# Half activation energy of diffusion-limited fluorination

**Result.** An SF$_4$ step of fixed time and pressure turns oxide into fluoride, and the next step removes all of this fluoride. If permeation through the fluoride limits its growth and the mobile species is dilute, the etch per cycle has the apparent activation energy

$$E_\text{app}=\frac{E_D+H_s}{2}.$$

$E_D$ is the diffusion barrier of the mobile species. $H_s$ is its enthalpy of solution from the gas.

## 1. Premises and conventions

Energies are molar, and $R$ is the gas constant. $H_s>0$ means that dissolution absorbs heat. The model is planar and one-dimensional.

**P1. Reaction.** The mobile species M is a dissolved, intact SF$_4$ unit. At the inner interface it reacts by

$$\mathrm{Al_2O_3+\tfrac32\,SF_4\rightarrow 2\,AlF_3+\tfrac32\,SO_2}.$$

One AlF$_3$ unit thus consumes $\nu=3/4$ of a unit M. The SO$_2$ leaves without changing the transport or the reaction of M.

**P2. Fluoride.** The layer is a uniform, rigid continuum with $n_f$ formula units of AlF$_3$ per volume. The oxide holds $n_o$ Al atoms per volume. Both densities are independent of temperature.

**P3. Outer surface.** M in the fluoride just below the surface is in equilibrium with SF$_4$ gas at pressure $p$. The gas is ideal and the solution is dilute.

**P4. Diffusion.** M obeys Fick's law with $D=D_0e^{-E_D/RT}$, where $D_0$ and $E_D$ are constants.

**P5. Inner interface.** The reaction is irreversible and so fast that the concentration of M there is zero. This is the meaning of "limited by permeation". Section 8 relaxes it.

**P6. Cycle.** The ligand-exchange step removes all fluoride and leaves the oxide below it untouched. Each SF$_4$ step therefore starts with fluoride thickness zero. It lasts a time $t$ at constant $p$ and $T$.

The apparent activation energy of the etch per cycle $h$ is defined by

$$E_\text{app}=-R\left(\frac{\partial\ln h}{\partial(1/T)}\right)_{p,\,t}. \tag{1}$$

## 2. Concentration below the outer surface

The chemical potentials in gas and fluoride are

$$\mu_g=\mu_g^\circ(T)+RT\ln\frac{p}{p^\circ},\qquad \mu_d=\mu_d^\circ(T)+RT\ln\frac{c}{c^\circ},$$

with fixed reference values $p^\circ$ and $c^\circ$. By P3 they are equal at $c=c_s$:

$$\ln\frac{c_s}{c^\circ}=\ln\frac{p}{p^\circ}-\frac{\mu_d^\circ-\mu_g^\circ}{RT}.$$

Write $\mu_d^\circ-\mu_g^\circ=H_s-TS_s$, and take $H_s$ and $S_s$ as constants over the temperature range used. Then

$$c_s=C_0\,\frac{p}{p^\circ}\,e^{-H_s/RT},\qquad C_0=c^\circ e^{S_s/R}. \tag{2}$$

At fixed pressure the temperature dependence of $c_s$ is that of the exponential.

## 3. Balance at the moving interface

Let $z$ be the depth below the outer fluoride surface, measured in the frame of the rigid fluoride. The inner interface lies at $z=x(t)$. Conversion adds fluoride at $z=x$. A difference in volume between oxide and fluoride shifts the whole layer relative to the oxide, but it does not stretch the layer. Fick's second law therefore has no drift term in this frame:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad 0<z<x(t), \tag{3}$$

$$c(0,t)=c_s,\qquad c(x,t)=0,\qquad x(0)=0.$$

A new fluoride volume of unit area and thickness $dx$ contains $n_f\,dx$ formula units. It consumes $N\,dx$ units of M, with

$$N=\nu n_f. \tag{4}$$

Since $c=0$ at the interface, the new volume stores no M to first order in $dx$. The arriving flux therefore equals the consumption:

$$N\frac{dx}{dt}=-D\left.\frac{\partial c}{\partial z}\right|_{z=x}. \tag{5}$$

## 4. Solution for the growing layer

The data of the problem contain no length other than $\sqrt{Dt}$. Try

$$c=c_sf(\eta),\qquad \eta=\frac{z}{2\sqrt{Dt}},\qquad x=2\lambda\sqrt{Dt},$$

with constant $\lambda$. The derivatives are

$$\frac{\partial c}{\partial t}=-\frac{\eta}{2t}\,c_sf',\qquad D\frac{\partial^2c}{\partial z^2}=\frac{1}{4t}\,c_sf''.$$

Equation (3) becomes $f''=-2\eta f'$. One integration gives $f'\propto e^{-\eta^2}$. A second one, with $f(0)=1$ and $f(\lambda)=0$, gives

$$c=c_s\left[1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right]. \tag{6}$$

The two sides of (5) are now

$$N\frac{dx}{dt}=N\lambda\sqrt{\frac Dt},\qquad -D\left.\frac{\partial c}{\partial z}\right|_{x}=c_s\sqrt{\frac Dt}\,\frac{e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}.$$

The time cancels, which confirms that $\lambda$ is constant. What remains is

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\sigma,\qquad \sigma=\frac{c_s}{N}. \tag{7}$$

The left side is a product of increasing positive functions. It rises from zero without bound, so each $\sigma>0$ gives one positive $\lambda$.

The number $\sigma$ compares the M dissolved per volume at the outer surface with the M consumed per volume of new fluoride.

## 5. Dilute limit and parabolic growth

For small $\lambda$,

$$e^{\lambda^2}=1+\lambda^2+\dots,\qquad \operatorname{erf}\lambda=\frac{2}{\sqrt\pi}\left(\lambda-\frac{\lambda^3}{3}+\dots\right).$$

Insertion into (7) gives

$$\sigma=2\lambda^2\left(1+\frac23\lambda^2+\dots\right). \tag{8}$$

To leading order $\lambda^2=\sigma/2$. With $x^2=4\lambda^2Dt$,

$$x^2=2\sigma Dt=\frac{2Dc_st}{N}. \tag{9}$$

In the same limit $\operatorname{erf}\eta/\operatorname{erf}\lambda\rightarrow\eta/\lambda=z/x$. The profile is linear, and the flux is $Dc_s/x$. Equation (5) then reads

$$\frac{dx}{dt}=\frac Bx,\qquad B=\frac{Dc_s}{N}. \tag{10}$$

Its integral from $x(0)=0$ is $x^2/2=Bt$, in agreement with (9).

The square root in $x$ comes from this feedback: a larger $B$ makes a thicker layer, and the thicker layer lowers the flux.

## 6. Etch per cycle and its activation energy

The fluoride of thickness $x$ contains $n_fx$ Al atoms per area. All of them came from the oxide, where they occupied the thickness $h$. Conservation of Al gives $n_oh=n_fx$. By P6 all this fluoride is removed, so $h$ is the etch per cycle:

$$h=\frac{n_f}{n_o}\,x=\frac{n_f}{n_o}\sqrt{\frac{2Dc_st}{N}}. \tag{11}$$

Insert (2) and P4:

$$h=h_\infty\exp\left(-\frac{E_D+H_s}{2RT}\right),\qquad h_\infty=\frac{n_f}{n_o}\sqrt{\frac{2D_0C_0t}{N}\,\frac{p}{p^\circ}}. \tag{12}$$

At fixed $p$ and $t$ the prefactor $h_\infty$ is independent of temperature. Therefore

$$\ln h=\ln h_\infty-\frac{E_D+H_s}{2R}\,\frac1T,$$

and definition (1) yields

$$\boxed{E_\text{app}=\frac{E_D+H_s}{2}} \tag{13}$$

Three consequences follow.

- The flux through a layer of fixed thickness is $Dc_s/x$. Its activation energy is $E_D+H_s$, twice that of $h$.
- An Arrhenius plot of $h$ yields the sum $E_D+H_s$. It does not separate the two terms.
- Exothermic solution, $H_s<0$, lowers $E_\text{app}$. If $H_s<-E_D$, the etch per cycle falls as temperature rises.

The result is tied to fixed pressure. If the number density of the gas is fixed instead, $p$ is proportional to $T$, and $h$ gains a factor $\sqrt T$. Since $-R\,d\ln T/d(1/T)=RT$, the activation energy at fixed gas density is

$$E_\text{app}=\frac{E_D+H_s+RT}{2}. \tag{14}$$

## 7. First correction for finite concentration

Equation (7) gives the effect of a finite $\sigma$ within Fick's law and (2). Since $h\propto\lambda\sqrt D$,

$$E_\text{app}=\frac{E_D}{2}+H_s\,\frac{d\ln\lambda}{d\ln\sigma}, \tag{15}$$

because $-R\,\partial\ln\sigma/\partial(1/T)=H_s$ at fixed $p$. The logarithm of (7) is

$$\ln\sigma=\tfrac12\ln\pi+\ln\lambda+\lambda^2+\ln\operatorname{erf}\lambda.$$

Differentiation with respect to $\ln\lambda$ gives

$$g(\lambda)=\frac{d\ln\sigma}{d\ln\lambda}=1+2\lambda^2+\frac{2\lambda e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}. \tag{16}$$

The last term has the expansion $1-\frac23\lambda^2+\dots$. Hence $g=2+\frac43\lambda^2+\dots$, and with $\lambda^2=\sigma/2+\dots$

$$\frac1g=\frac12-\frac{\lambda^2}{3}+\dots=\frac12-\frac\sigma6+\dots$$

The activation energy becomes

$$E_\text{app}=\frac{E_D+H_s}{2}-\frac{\sigma H_s}{6}+\dots \tag{17}$$

The diffusion barrier keeps its factor one half at every $\sigma$, because $x\propto\sqrt D$ at fixed $\lambda$. The factor of $H_s$ is one half in the limit $\sigma\rightarrow0$.

## 8. Why permeation has to limit the growth

Replace P5 by a first-order interface reaction. Its flux is $k_rc_i$, with $k_r=k_0e^{-E_r/RT}$ and interface concentration $c_i$. Keep the linear profile of the dilute limit. Continuity of the flux $J$ requires

$$J=\frac{D(c_s-c_i)}{x}=k_rc_i.$$

The second equality gives $c_i=Dc_s/(D+k_rx)$. Hence

$$J=\frac{Dc_s}{x+\ell},\qquad \ell=\frac{D}{k_r}. \tag{18}$$

With $N\,dx/dt=J$ and $x(0)=0$, integration gives

$$\frac{x^2}{2}+\ell x=Bt. \tag{19}$$

Differentiate with respect to $1/T$ at fixed $t$, and multiply by $-R$. The energies belonging to $B$ and $\ell$ are $E_D+H_s$ and $E_D-E_r$. Since $h\propto x$,

$$x(x+\ell)E_\text{app}+\ell x(E_D-E_r)=Bt\,(E_D+H_s).$$

Replace $Bt$ by (19), divide by $x$ and collect the terms in $\ell$:

$$E_\text{app}=\frac{x\,\dfrac{E_D+H_s}{2}+\ell\,(E_r+H_s)}{x+\ell}. \tag{20}$$

This is a weighted mean of two energies. For $x\gg\ell$ permeation limits the growth and (13) returns. For $x\ll\ell$ the interface reaction limits it, and the energy is $E_r+H_s$, without the factor one half.

## 9. Why all fluoride has to be removed

Return to P5, but let each removal step leave a fluoride thickness $x_r$ that is independent of temperature. Keep the linear profile. Equation (10) with $x(0)=x_r$ gives

$$x=\sqrt{x_r^2+2Bt}.$$

In a repeating cycle the removed fluoride equals the growth $\Delta=x-x_r$, so $h=n_f\Delta/n_o$. From $x^2-x_r^2=2Bt$,

$$\frac{d\ln\Delta}{d\ln B}=\frac{Bt}{x\Delta}=\frac{(x-x_r)(x+x_r)}{2x\Delta}=\frac{x+x_r}{2x}.$$

Therefore

$$E_\text{app}=\frac{x+x_r}{2x}\,(E_D+H_s). \tag{21}$$

For $x_r=0$ the factor is one half. For $\Delta\ll x_r$ it tends to one, since the growth then takes place behind a layer of nearly constant thickness.

## 10. Illustration: a species from SF$_4$ permeating AlF$_3$

The model system is an AlF$_3$ layer growing on Al$_2$O$_3$ under P1–P6. The conditions are $p=$ 100 Pa, $t=$ 10 s and the two temperatures 520 K and 570 K. The reference pressure is $p^\circ=$ 10⁵ Pa.

All material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $D_0$ | 10⁻³ cm$^2$ s$^{-1}$ |
| $E_D$ | 80 kJ mol$^{-1}$ |
| $C_0$ | 2 × 10¹⁹ cm$^{-3}$ |
| $H_s$ | −20 kJ mol$^{-1}$ |
| $n_f$ | 2 × 10²² cm$^{-3}$ |
| $n_o$ | 4 × 10²² cm$^{-3}$ |

**Step 1: consumption.** Equation (4) gives $N=\frac34n_f=$ 1.50 × 10²² cm$^{-3}$.

**Step 2: layer and etch depth.** P4 and equations (2), (7), (9) and (11) give in turn:

| Quantity | at 520 K | at 570 K |
|---|---|---|
| $D$ (cm$^2$ s$^{-1}$) | 9.21 × 10⁻¹² | 4.67 × 10⁻¹¹ |
| $c_s$ (cm$^{-3}$) | 2.04 × 10¹⁸ | 1.36 × 10¹⁸ |
| $\sigma=c_s/N$ | 1.36 × 10⁻⁴ | 9.07 × 10⁻⁵ |
| $x$ (nm) | 1.58 | 2.91 |
| $h$ (nm) | 0.792 | 1.45 |

**Step 3: activation energy.** Equation (13) gives

$E_\text{app}=\frac12(E_D+H_s)=$ 30 kJ mol$^{-1}$.

The two etch depths give the same energy through

$$E_\text{app}=-R\,\frac{\ln(h_2/h_1)}{1/T_2-1/T_1},$$

where 1 and 2 denote the lower and the higher temperature. Its value is 30 kJ mol$^{-1}$.

**Step 4: factor one half.** From the lower to the higher temperature the product $Dc_s$ grows by the factor 3.38. The etch per cycle grows by its square root, 1.84.

The etch per cycle $h$ is compared with the flux $Dc_s/x$ through a layer of fixed thickness in an Arrhenius plot, each relative to its value at $T_1=$ 520 K. The pressure is held at 100 Pa, and the SF$_4$ step for $h$ at 10 s. Both curves are straight lines, and that of $h$ has half the slope.

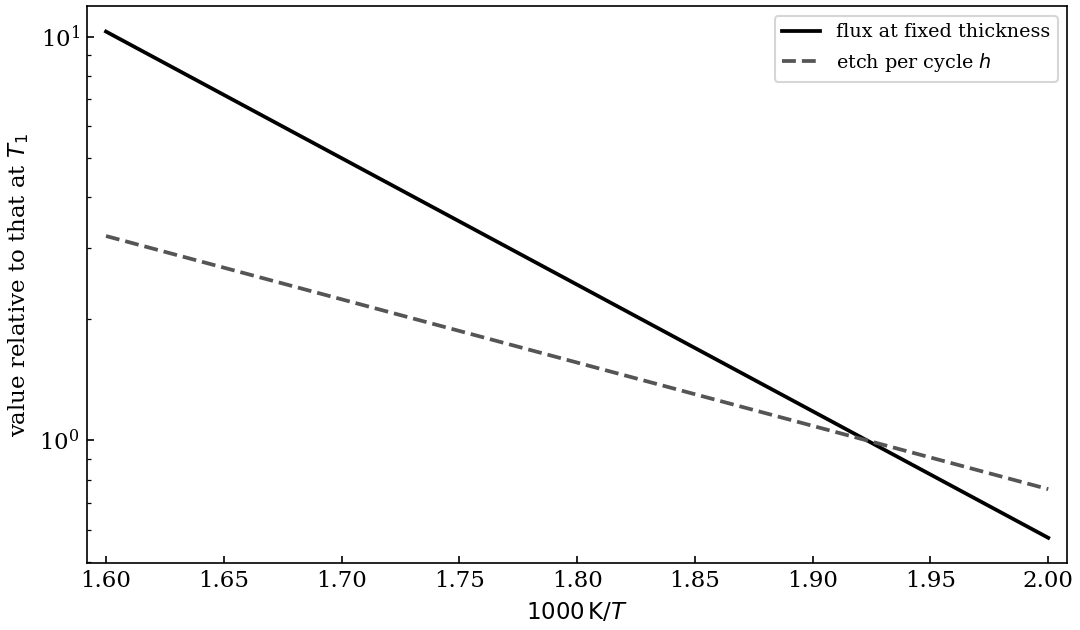

**Step 5: finite concentration.** Solving (7) for $\lambda$ at both temperatures, without the dilute limit, changes the two-point activation energy by 0.37 J mol$^{-1}$. The change is positive, as (17) requires for $H_s<0$.

For this model the etch per cycle at 570 K is 1.45 nm, with an apparent activation energy of 30 kJ mol$^{-1}$. The diffusion barrier alone is 80 kJ mol$^{-1}$.